Macroscopic loading in a tungsten etch-back

PROBLEM

A tungsten film covers a wafer of diameter 300 mm and fills the vias beneath it. An SF₆/Ar plasma etches the film back until tungsten remains in the vias alone. Fluorine atoms are the etchant. The chamber is modelled as well mixed: the F-atom density n has one value throughout the volume V.

Operating data and made-up readings:

- Chamber volume V = 0.03 m³, gas temperature T = 400 K, mass of a fluorine atom m = 19.0 amu.
- A tungsten-coated coupon of exposed area A₁ = 50 cm², on an inert carrier, etches at R₁ = 4.7 nm/s.
- The fully covered wafer, of area A₂, etches at R₂ = 2.7 nm/s under the same plasma settings.
- The film above the vias is 400 nm thick. Once it has cleared, the via tops expose a fraction f = 0.05 of the wafer area.
- The overetch lasts 30 s after clearing.

Assumed parameters of the model:

- Without exposed tungsten, an F atom has a lifetime τ = 40 ms. This covers pumping and all losses on other surfaces.
- The film contains N = 6.0 × 10²² tungsten atoms per cm³.
- Tungsten leaves as WF₆, so ν = 6 fluorine atoms are consumed per tungsten atom removed.

Tasks:

(a) Derive the dependence of the etch rate R on the exposed tungsten area A.
(b) Find the rate R(0) in the limit of vanishing area, and the reaction probability s of an F atom on tungsten.
(c) Find the number of F atoms produced per second, and the share that the full wafer consumes.
(d) Find the depth to which the vias are recessed during the overetch, and the longest overetch that keeps this recess within 60 nm.
(e) The rate after clearing is to exceed the rate before clearing by a factor of no more than q = 1.2. Find the lifetime τ′ that achieves this at fixed V, T and s, and the change in F production that then preserves the full-wafer rate R₂.

SOLUTION

Premises

The plasma produces G fluorine atoms per unit volume and time, and G does not depend on A. All losses are first order in n. The quantities τ and s do not change with A, and surfaces other than tungsten contribute to the loss through τ alone. The reaction probability s is the fraction of F atoms striking tungsten that is consumed in forming WF₆, with s ≪ 1. The film clears everywhere at the same moment, and the via tops receive the same flux per unit area as an open surface.

(a) The loading law

First, the flux to a surface is needed. In a Maxwellian gas the velocity component u toward the surface has the distribution

f(u) = exp(−u²/w²)/(w√π), with w = √(2k_BT/m).

The number of atoms striking unit area per unit time is therefore

Γ = n ∫₀^∞ u f(u) du = n w/(2√π).

The mean speed is v = 2w/√π = √(8k_BT/(πm)), so

Γ = n v/4.   (1)

The premise s ≪ 1 enters here: almost as many atoms return from the surface as arrive, and the distribution next to it stays close to the full Maxwellian.

Tungsten of area A consumes sΓA atoms per unit time. The balance for the whole chamber is

V dn/dt = GV − nV/τ − s n v A/4.   (2)

In the steady state the left side vanishes, and

n(A) = Gτ/(1 + (τ/V) s v A/4).   (3)

Each tungsten atom removed takes ν fluorine atoms with it. A surface receding at speed R releases NR tungsten atoms per unit area and time, so νNR = s n v/4, or

R = s v n/(4νN).   (4)

The rate is proportional to n. Dividing its value at A → 0 by its value at A gives

R(0)/R(A) = 1 + (τ/V) s v A/4 = 1 + A/A_L, with A_L = (V/τ)/(s v/4).   (5)

Thus 1/R is a linear function of A. At A = A_L the tungsten consumes as many atoms as all other losses together, and the rate is half of R(0).

The slope of this line has a simple meaning. From (3) and (4), R(0) = s v Gτ/(4νN). Multiplication by A_L cancels s, v and τ:

R(0) A_L = GV/(νN).   (6)

The slope of 1/R against A is 1/(R(0)A_L) = νN/(GV). It is set by the total production of fluorine atoms, while the intercept 1/R(0) also contains s and τ.

(b) Unloaded rate and reaction probability

A wafer of diameter 300 mm has the area A₂ = 707 cm². Equation (5), applied to both readings, gives R₁(A_L + A₁) = R₂(A_L + A₂), and hence

A_L = (R₂A₂ − R₁A₁)/(R₁ − R₂) = 837 cm².

The unloaded rate follows from the coupon:

R(0) = R₁(1 + A₁/A_L) = 4.98 nm/s.

The line 1/R therefore has intercept 0.201 s/nm and slope 2.40 × 10⁻⁴ s/(nm cm²).

The mean thermal speed is

v = √(8k_BT/(πm)) = 668 m/s.

The definition of A_L in (5), solved for s, gives

s = (V/τ)/(A_L v/4) = 0.0537.

The readings fix the product sτ. The separate value of s rests on the assumed τ and belongs to the model.

The premise s ≪ 1 can now be examined. Suppose that the atoms that do not react return with a half-Maxwellian distribution at the gas temperature. If the arriving half has density n₊, the returning half has density (1 − s)n₊, and n = (2 − s)n₊. The arriving flux is n₊v/2, which equals (n v/4)/(1 − s/2). Equation (5) keeps its form, with s replaced by s/(1 − s/2). Setting this combination equal to 0.0537 gives s = 0.0523. The values of A_L and R(0) come directly from the readings and do not change.

(c) Fluorine budget

From (6), the production is

GV = νN R(0) A_L = 1.50 × 10²⁰ s⁻¹.

This value depends on the assumed N and ν, but not on τ. The density without tungsten is n(0) = Gτ = 2.00 × 10¹⁴ cm⁻³, which corresponds to a partial pressure n(0)k_BT = 1.10 Pa.

The share consumed by tungsten is the ratio of its loss term in (2) to the sum of both loss terms:

φ(A) = (A/A_L)/(1 + A/A_L).

For the full wafer, A₂/A_L = 0.845 and φ = 0.458. For the via tops, fA₂/A_L = 0.0422 and φ = 0.0405. Clearing the film releases the difference to the other loss channels, and the density n rises until these channels remove it.

(d) Recess during the overetch

The film clears after

t_c = (400 nm)/(2.7 nm/s) = 148 s.

The exposed area then drops from A₂ to fA₂ = 35.3 cm². Equation (5) gives the new steady rate

R_p = R(0)/(1 + fA₂/A_L) = 4.78 nm/s,

which is 1.77 times the rate before clearing. In the overetch time t_o = 30 s the vias are recessed by

d = R_p t_o = (4.78 nm/s)(30 s) = 143 nm.

Using the full-wafer rate R₂ for the overetch would have given 81 nm.

This result uses the steady rate from the moment of clearing. Equation (2) shows how quickly that rate is reached. With the area fixed at fA₂, the departure of n from its new steady value decays as exp(−t/τ_p), where

τ_p = τ/(1 + fA₂/A_L) = 38.4 ms.

During this transient the rate lies below R_p by (R_p − R₂)exp(−t/τ_p). Integrating over all later times gives the largest possible reduction of the recess:

δ = (R_p − R₂)τ_p = 0.0798 nm.

The longest overetch for a recess of 60 nm is, at the steady rate,

t_max = (60 nm)/(4.78 nm/s) = 12.6 s.

Since the transient lowers the recess, this time keeps it within the stated limit.

(e) Reducing the jump in rate

Let x = A₂/A_L. The rates after and before clearing have the ratio

R(fA₂)/R(A₂) = (1 + x)/(1 + f x).   (7)

For f < 1 this ratio increases with x, since its derivative is (1 − f)/(1 + f x)². The upper limit q therefore sets the largest permitted x. Solving 1 + x = q(1 + f x) gives

x′ = (q − 1)/(1 − q f) = 0.213.

By (5), x = (τ/V) s v A₂/4 is proportional to τ at fixed s, v and V. The required lifetime is

τ′ = τ x′/x = (40 ms)(0.213)/(0.845) = 10.1 ms.

A shorter lifetime also lowers the density. From (3) and (4), R(A₂) is proportional to Gτ/(1 + x). With G unchanged, the full-wafer rate would become

R₂′ = R₂ (τ′/τ)(1 + x)/(1 + x′) = 1.03 nm/s.

To restore R₂ = 2.7 nm/s, the production per unit volume must be multiplied by

G′/G = R₂/R₂′ = 2.61.

This increase leaves the ratio (7) at q, because x does not contain G. Raising the production alone would multiply the rates before and after clearing by the same factor and leave the jump as it was.

The exposed tungsten area A is varied in the plot of the etch rate R, at fixed V, T and s, for the original lifetime τ = 40 ms with production G and for τ′ = 10.1 ms with production G′. The two curves meet at the full-wafer area A₂. From there to the via-top area fA₂, the rate rises by a factor of 1.77 on the original curve, but only by 1.2 on the other.

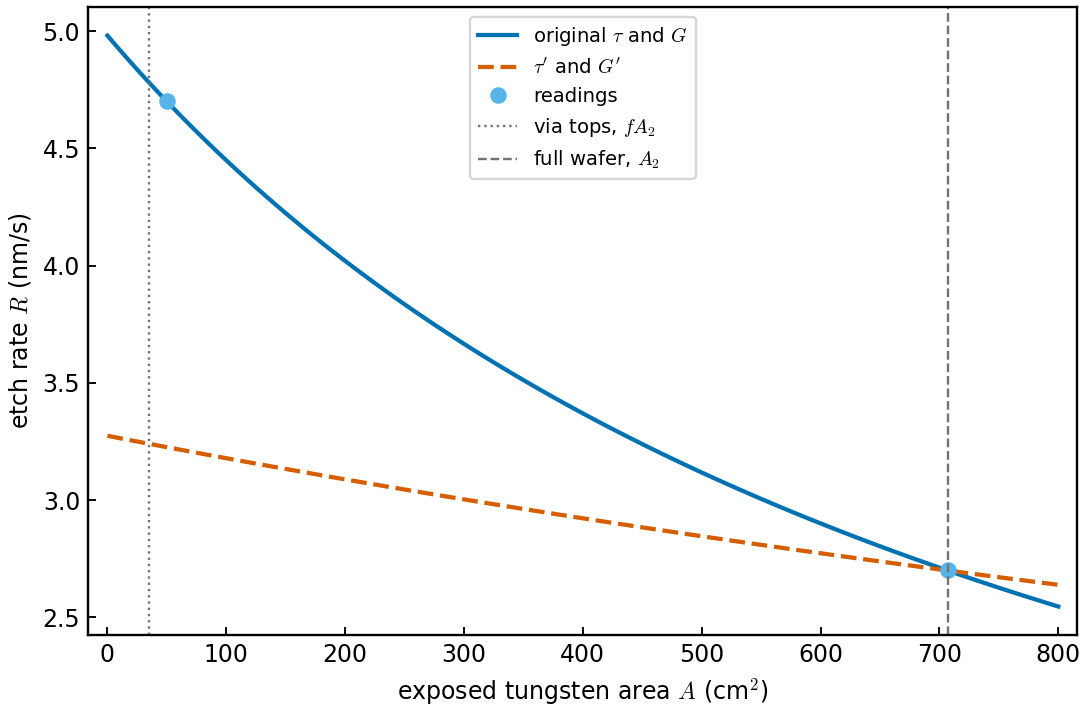

Results

(a) R(0)/R(A) = 1 + (τ/V) s v A/4.
(b) R(0) = 4.98 nm/s and s = 0.0537.
(c) GV = 1.50 × 10²⁰ s⁻¹, of which the full wafer consumes the fraction 0.458.
(d) The recess is 143 nm, and the longest permitted overetch is 12.6 s.
(e) τ′ = 10.1 ms, with F production raised by the factor 2.61.